\section*{Question}

I invert desorption traces of water on amorphous SiO$_2$, which has a spread of silanol sites, using $P_{\rm app}(E^*)=(r/\beta)/(dE^*/dT)$, where $E^*$ is the energy whose peak lies at $T$. For $RT\ll E^*$ this should be the true distribution blurred by a Gumbel kernel of mean offset $0.577\,RT$ and standard deviation $1.28\,RT$. Where does $RT\ll E^*$ enter, what is the first correction, and how large is it?

\section*{Answer}

Take independent first-order sites with rate constant $\nu e^{-E/RT}$, one constant prefactor $\nu$, and no hopping or readsorption. Let $P(E)$ be the normalized distribution of molar desorption energies over the initially occupied sites, and $r$ the fraction desorbing per unit time. The temperature rises from zero at a constant rate $\beta$.

The survival probability is $S=e^{-J}$, with
\begin{equation}
J=\frac{\nu}{\beta}\int_0^T e^{-E/RT'}\,dT'=\frac{\nu T}{\beta}\,\mathrm{E}_2\!\left(\frac{E}{RT}\right),
\end{equation}
where $\mathrm{E}_2(y)=\int_1^\infty s^{-2}e^{-ys}\,ds$. A site's rate $\nu e^{-E/RT}S$ peaks where $E/RT^2=(\nu/\beta)e^{-E/RT}$. With $u=E^*/RT$ this gives
\begin{equation}
\frac{\nu T}{\beta}=ue^u,\qquad \frac{dE^*}{dT}=Ru\,\frac{u+2}{u+1}.
\end{equation}
Put $x=(E-E^*)/RT$. Then $J=ue^u\,\mathrm{E}_2(u+x)$ and $r/\beta=(u/T)\int P\,e^{-x-J}\,dE$, so
\begin{equation}\label{kernel}
P_{\rm app}(E^*)=\int_{-u}^\infty P(E^*+RTx)\,K(x)\,dx,\qquad K=\frac{u+1}{u+2}\,e^{-x-J}.
\end{equation}

\textbf{Where the assumption enters.} Let $\epsilon=1/u$. Integration by parts gives $\mathrm{E}_2(y)=y^{-1}e^{-y}[1-2/y+O(y^{-2})]$, so at fixed $x$
\begin{equation}
J=e^{-x}\left[1-\epsilon(x+2)+O(\epsilon^2)\right],\qquad \frac{u+1}{u+2}=1-\epsilon+O(\epsilon^2).
\end{equation}
The assumption sets $\epsilon=0$ in both. That leaves $S=\exp(-e^{-x})$ and the Gumbel kernel $G(x)=\exp(-x-e^{-x})$. Since $\int e^{kx}G\,dx=\Gamma(1-k)$ for $k<1$, its first three cumulants are Euler's constant $\gamma$, $\pi^2/6$ and $2\zeta(3)$.

\textbf{First correction.} Substitute $z=(1+\epsilon)x+2\epsilon$. To first order, $J=e^{-z}$, $e^{-x}=e^{-z}[1+\epsilon(z+2)]$ and $dx=(1-\epsilon)\,dz$. Hence
\begin{equation}
K\,dx=(1+\epsilon z)\,G(z)\,dz.
\end{equation}
To this order, the factor $1+\epsilon z$ multiplies the area by $1+\gamma\epsilon$ and adds to each cumulant of $z$ the next one times $\epsilon$. Returning to $x$, the area $A$ of $K$ and the mean $m$ and standard deviation $\sigma$ of $K/A$ are
\begin{equation}
\begin{aligned}
A&=1+\gamma\epsilon,\\
m&=\gamma-\left(2+\gamma-\frac{\pi^2}{6}\right)\epsilon,\\
\sigma&=\frac{\pi}{\sqrt6}\left[1-\left(1-\frac{6\zeta(3)}{\pi^2}\right)\epsilon\right].
\end{aligned}
\end{equation}
The kernel is thus narrower and less displaced than $G$, and a constant $P$ is overestimated by the factor $A$.

The unexpanded kernel $K$ lies above $G$ on the low-energy flank and around the peak, and slightly below it in the high-energy tail. The figure shows both against $x$ at $\epsilon=0.0314$, the value in the example below, together with their difference magnified tenfold. The first-order kernel follows this difference closely and overshoots its maximum a little.

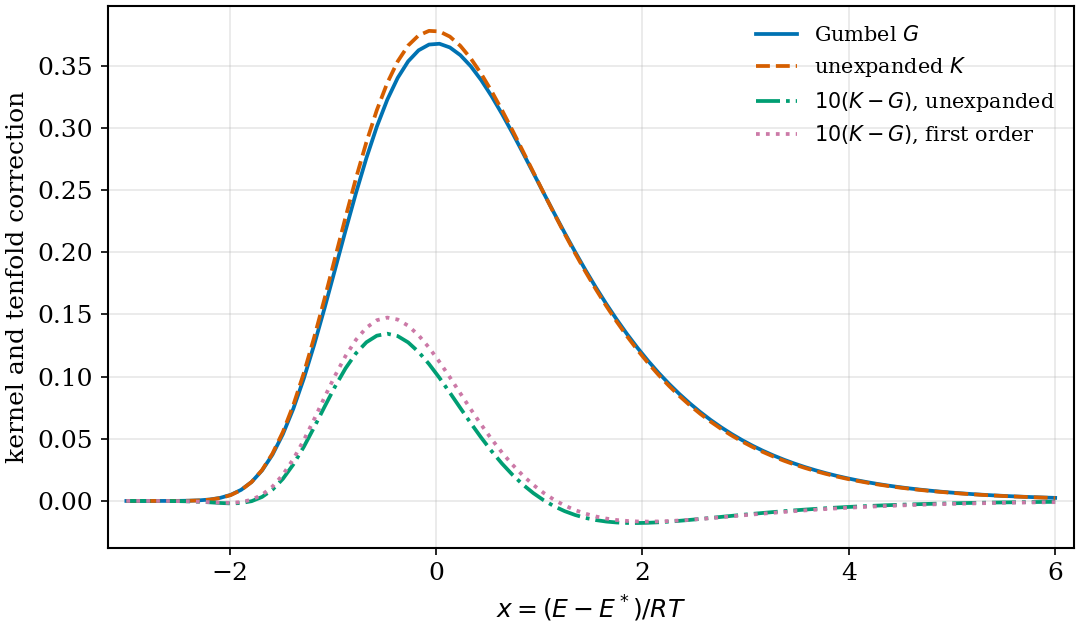

\textbf{Size.} Model the water on its silanol sites by an assumed Gaussian $P$ with centre $E_0=55$ kJ/mol and standard deviation $6$ kJ/mol, and an assumed $\nu=10^{13}\,\mathrm{s^{-1}}$. At $\beta=1$ K/s, $E^*$ reaches $E_0$ at $T=208$ K, where $\epsilon=0.0314$. The last column below integrates Eq.~\eqref{kernel} numerically without expansion.

\begin{center}
\begin{tabular}{lccc}
 & Gumbel & First order & Unexpanded\\
\hline
Area $A$ & 1 & 1.018 & 1.015\\
Offset $mRT$ (kJ/mol) & 0.998 & 0.947 & 0.952\\
Width $\sigma RT$ (kJ/mol) & 2.217 & 2.199 & 2.200\\
$P_{\rm app}(E_0)/P(E_0)$ & 0.933 & 0.952 & 0.949
\end{tabular}
\end{center}

In this model the Gumbel blur lowers the recovered density at $E_0$ by 6.7\%, and the first correction restores 1.9 percentage points. It reduces the offset by 5.1\% and the width, which sets the energy resolution, by 0.85\%.